# Appendix. The Yvon equation and the density gradient of a near-critical fluid under gravity

We consider a classical one-component fluid of particles of mass $m$ in the grand canonical ensemble, at fixed temperature $T$ and chemical potential $\mu$. We write $\beta=1/k_BT$ and denote the thermal wavelength by $\Lambda$. Each particle has a potential energy $\phi(\mathbf r)$ in an external field, and the interaction energy $U_N$ of $N$ particles does not depend on $\phi$. The microscopic density is $\hat\rho(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i)$, its mean is $\rho(\mathbf r)$, and its fluctuation is $\Delta\hat\rho=\hat\rho-\rho$. The symbol $\delta\rho$ stands for the change of the mean caused by a change $\delta\phi$. Fourier transforms are $\tilde f(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$.

## Problem 1. Response from fluctuations

*Find $\delta\rho$ to first order in $\delta\phi$, and express the kernel through the pair correlations.*

**Solution.** The grand partition function is

$$\Xi=\sum_{N=0}^\infty\frac{e^{\beta\mu N}}{N!\,\Lambda^{3N}}\int d^{3N}r\,\exp\left[-\beta U_N-\beta\int\hat\rho(\mathbf r)\phi(\mathbf r)\,d^3r\right].$$

Differentiation with respect to $\phi(\mathbf r')$ multiplies the weight of each configuration by $-\beta\hat\rho(\mathbf r')$, so $\delta\ln\Xi/\delta\phi(\mathbf r')=-\beta\rho(\mathbf r')$. The mean density is a weighted sum divided by $\Xi$, and the quotient rule gives

$$\frac{\delta\rho(\mathbf r)}{\delta\phi(\mathbf r')}=-\beta\langle\hat\rho(\mathbf r)\hat\rho(\mathbf r')\rangle+\beta\rho(\mathbf r)\rho(\mathbf r').$$

To first order, therefore,

$$\delta\rho(\mathbf r)=-\beta\int G(\mathbf r,\mathbf r')\,\delta\phi(\mathbf r')\,d^3r',\qquad G(\mathbf r,\mathbf r')=\langle\Delta\hat\rho(\mathbf r)\,\Delta\hat\rho(\mathbf r')\rangle, \tag{1}$$

with the average taken in the unperturbed state. This is the Yvon equation.

In the double sum $\hat\rho(\mathbf r)\hat\rho(\mathbf r')$, the terms with $i=j$ average to $\rho(\mathbf r)\delta(\mathbf r-\mathbf r')$. The terms with $i\ne j$ average to $\rho(\mathbf r)\rho(\mathbf r')[1+h(\mathbf r,\mathbf r')]$, which defines the total correlation function $h$. Hence

$$G(\mathbf r,\mathbf r')=\rho(\mathbf r)\,\delta(\mathbf r-\mathbf r')+\rho(\mathbf r)\rho(\mathbf r')\,h(\mathbf r,\mathbf r'). \tag{2}$$

## Problem 2. The uniform fluid

*Let the unperturbed fluid be uniform and isotropic, with integrable $h$. Write Eq. (1) in Fourier space and find its limit at long wavelength.*

**Solution.** The kernel now depends on $|\mathbf r-\mathbf r'|$, and Eq. (2) transforms into $\tilde G(k)=\rho S(k)$, where $S(k)=1+\rho\tilde h(k)$ is the static structure factor. The convolution in Eq. (1) becomes a product:

$$\delta\tilde\rho(\mathbf k)=-\beta\rho\,S(k)\,\delta\tilde\phi(\mathbf k). \tag{3}$$

The partition function contains $\mu$ and $\phi$ in the combination $\mu-\phi$, so a constant $\delta\phi$ acts as a shift $\delta\mu=-\delta\phi$. Equation (1) then gives $(\partial\rho/\partial\mu)_T=\beta\rho S(0)$. With the isothermal Gibbs–Duhem relation $dp=\rho\,d\mu$ for the pressure $p$,

$$S(0)=k_BT\left(\frac{\partial\rho}{\partial p}\right)_T=\rho k_BT\kappa_T, \tag{4}$$

where $\kappa_T=\rho^{-1}(\partial\rho/\partial p)_T$ is the isothermal compressibility.

## Problem 3. The inverse kernel

*Assume that $G$ is invertible. Find the potential that produces a prescribed small $\delta\rho$, and deduce the Ornstein–Zernike equation.*

**Solution.** Put $\psi=\mu-\phi$. The grand potential $\Omega=-k_BT\ln\Xi$ obeys $\delta\Omega/\delta\psi=-\rho$, so its Legendre transform $\mathcal F[\rho]=\Omega+\int\rho\psi\,d^3r$ obeys $\delta\mathcal F/\delta\rho=\psi$. For an ideal gas $\rho=\Lambda^{-3}e^{\beta\psi}$ and $\mathcal F_{\rm id}=k_BT\int\rho\,[\ln(\Lambda^3\rho)-1]\,d^3r$. Writing $\mathcal F=\mathcal F_{\rm id}+\mathcal F_{\rm ex}$ gives the equilibrium condition

$$k_BT\ln[\Lambda^3\rho(\mathbf r)]+\frac{\delta\mathcal F_{\rm ex}}{\delta\rho(\mathbf r)}=\mu-\phi(\mathbf r). \tag{5}$$

Define the direct correlation function by $c(\mathbf r,\mathbf r')=-\beta\,\delta^2\mathcal F_{\rm ex}/\delta\rho(\mathbf r)\delta\rho(\mathbf r')$. Varying Eq. (5) at fixed $\mu$ yields

$$-\beta\,\delta\phi(\mathbf r)=\int\left[\frac{\delta(\mathbf r-\mathbf r')}{\rho(\mathbf r)}-c(\mathbf r,\mathbf r')\right]\delta\rho(\mathbf r')\,d^3r'. \tag{6}$$

Comparison with Eq. (1) shows that the bracket is $G^{-1}$. Insert it and Eq. (2) into $\int G^{-1}(\mathbf r,\mathbf r'')\,G(\mathbf r'',\mathbf r')\,d^3r''=\delta(\mathbf r-\mathbf r')$. The delta functions on the two sides cancel, and the three remaining terms share a factor $\rho(\mathbf r')$. Dividing by it leaves

$$h(\mathbf r,\mathbf r')=c(\mathbf r,\mathbf r')+\int c(\mathbf r,\mathbf r'')\,\rho(\mathbf r'')\,h(\mathbf r'',\mathbf r')\,d^3r''. \tag{7}$$

This is the Ornstein–Zernike equation. In a uniform fluid it reads $\tilde h=\tilde c+\rho\tilde c\tilde h$, or

$$S(k)=\frac{1}{1-\rho\,\tilde c(k)}. \tag{8}$$

## Problem 4. A model with a critical point

*Define a mean-field van der Waals fluid by*

$$\mathcal F_{\rm ex}=-k_BT\int\rho\ln(1-b\rho)\,d^3r-\frac12\iint\rho(\mathbf r)\,w(|\mathbf r-\mathbf r'|)\,\rho(\mathbf r')\,d^3r\,d^3r',\qquad w(r)=2a\,\frac{e^{-r/\lambda}}{4\pi\lambda^2r},$$

*with positive constants $a$, $b$, $\lambda$ and with $b\rho<1$. Locate the critical point, and find $S(k)$ and $G$ at the critical density above the critical temperature.*

**Solution.** The angular integration in the Fourier transform gives

$$\tilde w(k)=\frac{2a}{k\lambda^2}\int_0^\infty e^{-r/\lambda}\sin kr\,dr=\frac{2a}{1+k^2\lambda^2}.$$

For a uniform state, Eq. (5) and the relation $p=\rho\mu-\mathcal F/V$, with $V$ the volume, give

$$\mu_0(\rho)=k_BT\left[\ln\frac{\Lambda^3\rho}{1-b\rho}+\frac{b\rho}{1-b\rho}\right]-2a\rho,\qquad p=\frac{\rho k_BT}{1-b\rho}-a\rho^2. \tag{9}$$

The derivative $\partial p/\partial\rho$ vanishes on the curve $k_BT=2a\rho(1-b\rho)^2$. The maximum of this curve is the critical point, $\rho_c=1/(3b)$ and $k_BT_c=8a/(27b)$.

Two functional derivatives of $\mathcal F_{\rm ex}$ give $\tilde c(k)=-b(2-b\rho)/(1-b\rho)^2+\beta\tilde w(k)$, and Eq. (8) becomes

$$\frac1{S(k)}=\frac1{(1-b\rho)^2}-\frac{2\beta a\rho}{1+k^2\lambda^2}.$$

Set $\rho=\rho_c$ and $t=(T-T_c)/T_c>0$. The first term is then $9/4$, and $2\beta a\rho_c=9/[4(1+t)]$. Inversion gives

$$S(k)=\frac49+\frac{4}{9t}\,\frac1{1+k^2\xi^2},\qquad S(0)=\frac{4(1+t)}{9t},\qquad \xi=\lambda\sqrt{\frac{1+t}{t}}. \tag{10}$$

The transform already found for $w$ takes this back to real space:

$$G(r)=\frac{4\rho_c}{9}\left[\delta(\mathbf r)+\frac1t\,\frac{e^{-r/\xi}}{4\pi\xi^2r}\right]. \tag{11}$$

Thus $\xi$ is both the correlation length and the range of the response.

## Problem 5. Linear response to gravity

*Let $z$ point upward and let $g$ be the gravitational acceleration. In an unbounded fluid in the state of Problem 4, apply the bounded potential $\delta\phi=mg\,\zeta(z)$, where $\zeta=z$ for $|z|\le L$, $\zeta=L$ above this layer and $\zeta=-L$ below it. Find the density profile in the layer to first order.*

**Solution.** Integration over a horizontal plane at vertical distance $|z|$ turns the second kernel in Eq. (11) into

$$K(z)=\int_{|z|}^\infty\frac{e^{-r/\xi}}{4\pi\xi^2r}\,2\pi r\,dr=\frac{e^{-|z|/\xi}}{2\xi}.$$

Since $K-\xi^2K''=\delta(z)$, the convolution $u=K*\zeta$ is the bounded solution of $u-\xi^2u''=\zeta$. It is odd, with $u=z+A\sinh(z/\xi)$ in the layer and $u=L+Be^{-(z-L)/\xi}$ above it. Continuity of $u$ and $u'$ at $z=L$ requires $B=A\sinh(L/\xi)$ and $\xi+A\cosh(L/\xi)=-B$, so $A=-\xi e^{-L/\xi}$. Equation (1) gives $\delta\rho=-\tfrac49\beta mg\rho_c\,(\zeta+u/t)$, which in the layer is

$$\frac{\delta\rho(z)}{\rho_c}=-\beta mg\left[S(0)\,z-\frac{4\xi}{9t}\,e^{-L/\xi}\sinh\frac z\xi\right]. \tag{12}$$

Because $\sinh y/y\le e^{|y|}$, the ratio of the second term to the first is at most $e^{-(L-|z|)/\xi}$ in magnitude. For $L-|z|\gg\xi$ the profile is therefore linear, with

$$\frac1{\rho_c}\frac{d\rho}{dz}=-\beta mg\,S(0)=-\frac{4mg}{9k_B(T-T_c)}. \tag{13}$$

An ideal gas has $S=1$, so $S(0)$ is the factor by which the relative gradient exceeds the barometric value $-\beta mg$. By Eq. (4), the first equality in Eq. (13) is equivalent to the hydrostatic balance $dp/dz=-mg\rho_c$.

## Problem 6. The height range of the linear result

*Adopt the premise of local equilibrium, in which $\int w(|\mathbf r-\mathbf r'|)\rho(\mathbf r')\,d^3r'$ is replaced by $2a\rho(\mathbf r)$. Find the leading nonlinear correction to Eq. (13).*

**Solution.** In the layer, Eq. (5) becomes $\mu_0(\rho(z))=\mu_0(\rho_c)-mgz$. Introduce $x=(\rho-\rho_c)/\rho_c$ and $H=k_BT_c/(mg)$. With Eq. (9),

$$M(x)\equiv(1+t)\left[\ln\frac{1+x}{1-x/2}+\frac{3x}{2(2-x)}\right]-\frac94x=-\frac zH. \tag{14}$$

For $t>0$ we have $\partial p/\partial\rho>0$, so $M$ increases with $x$ and the root is unique. The quadratic terms in the expansion of the bracket cancel, leaving

$$M(x)=\frac94\,t\,x+\frac9{16}(1+t)\,x^3+O(x^4).$$

The first term gives $x_{\rm lin}=-4z/(9tH)$, in agreement with Eq. (13). One iteration with the cubic term gives

$$x=x_{\rm lin}\left[1-\left(\frac z{z_*}\right)^2+O(z^3)\right],\qquad z_*=\frac92\,H\,\frac{t^{3/2}}{\sqrt{1+t}}. \tag{15}$$

Linear response thus requires $|z|\ll z_*$. As $t\to0$, the gradient at $z=0$ grows as $1/t$, while the height range of the linear profile shrinks as $t^{3/2}$.

## Problem 7. A model of near-critical carbon dioxide

*Take the molecular mass of carbon dioxide, $m$ = 44 amu, and $g$ = 9.81 m/s². For the model, assume $T_c$ = 300 K, $\rho_c$ = 6 nm⁻³ and $\lambda$ = 0.3 nm. With $L$ = 10 mm, find the gradient at $z=0$ and the density change at the height $z_0$ = 5 mm, for $T-T_c$ = 3, 0.3, 0.03 and 0.003 K.*

**Solution.** The gravitational length is $H$ = 5780 m. Equations (10), (13) and (15) give $S(0)$, $\xi$, the gradient and $z_*$. The last column compares the numerical root $x$ of Eq. (14) with $x_{\rm lin}$ at $z_0$. All entries rest on the assumed parameters and are results of the model.

| $T-T_c$ (K) | $S(0)$ | $\xi$ (nm) | $-\rho_c^{-1}\,d\rho/dz$ (m⁻¹) | $z_*$ (m) | $x_{\rm lin}(z_0)$ (%) | $x/x_{\rm lin}$ |
|---|---|---|---|---|---|---|
| 3 | 44.9 | 3.01 | 0.00769 | 25.9 | −0.00385 | 1.000 |
| 0.3 | 445 | 9.49 | 0.0769 | 0.822 | −0.0385 | 1.000 |
| 0.03 | 4440 | 30.0 | 0.769 | 0.0260 | −0.385 | 0.967 |
| 0.003 | 4.44 × 10⁴ | 94.9 | 7.69 | 8.22 × 10⁻⁴ | −3.85 | 0.270 |

The ratio $(L-z_0)/\xi$ is smallest in the last row, where it equals 5.3 × 10⁴. The condition for dropping the second term of Eq. (12) is therefore met in every row, and the linear response at $z_0$ is set by $S(0)$.

In the first three rows $z_0<z_*$, and the linear result exceeds the root of Eq. (14) in magnitude by at most 3.5 %. In the last row $z_0>z_*$, and the linear result is too large by a factor of 3.7, although $\beta mgz_0$ is as small as 8.7 × 10⁻⁷.

Up to what height does the density follow the linear result, and what takes its place beyond? The plot compares the root of Eq. (14) with $x_{\rm lin}$ for $H$ = 5780 m: at $T-T_c$ = 0.03 K the two stay close throughout the layer, whereas at 0.003 K they part near $z_*$ = 0.82 mm. Above this height the profile bends toward $-x=(16z/9H)^{1/3}$, which follows from the cubic term of $M$ alone as $t\to0$.

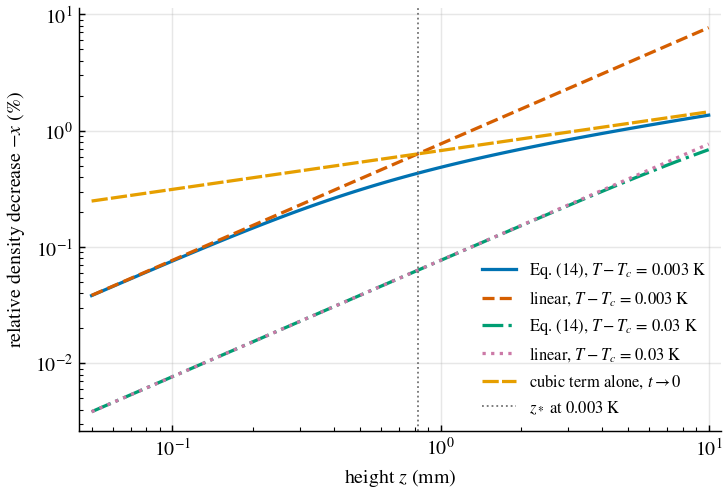

At $T-T_c$ = 0.03 K, the model fluid has a mass density $m\rho_c$ = 438 kg/m³ at $z=0$. This density falls with height at a rate of 337 kg/m⁴, which is $S(0)$ = 4440 times the rate in an ideal gas of the same molecular mass, density and temperature.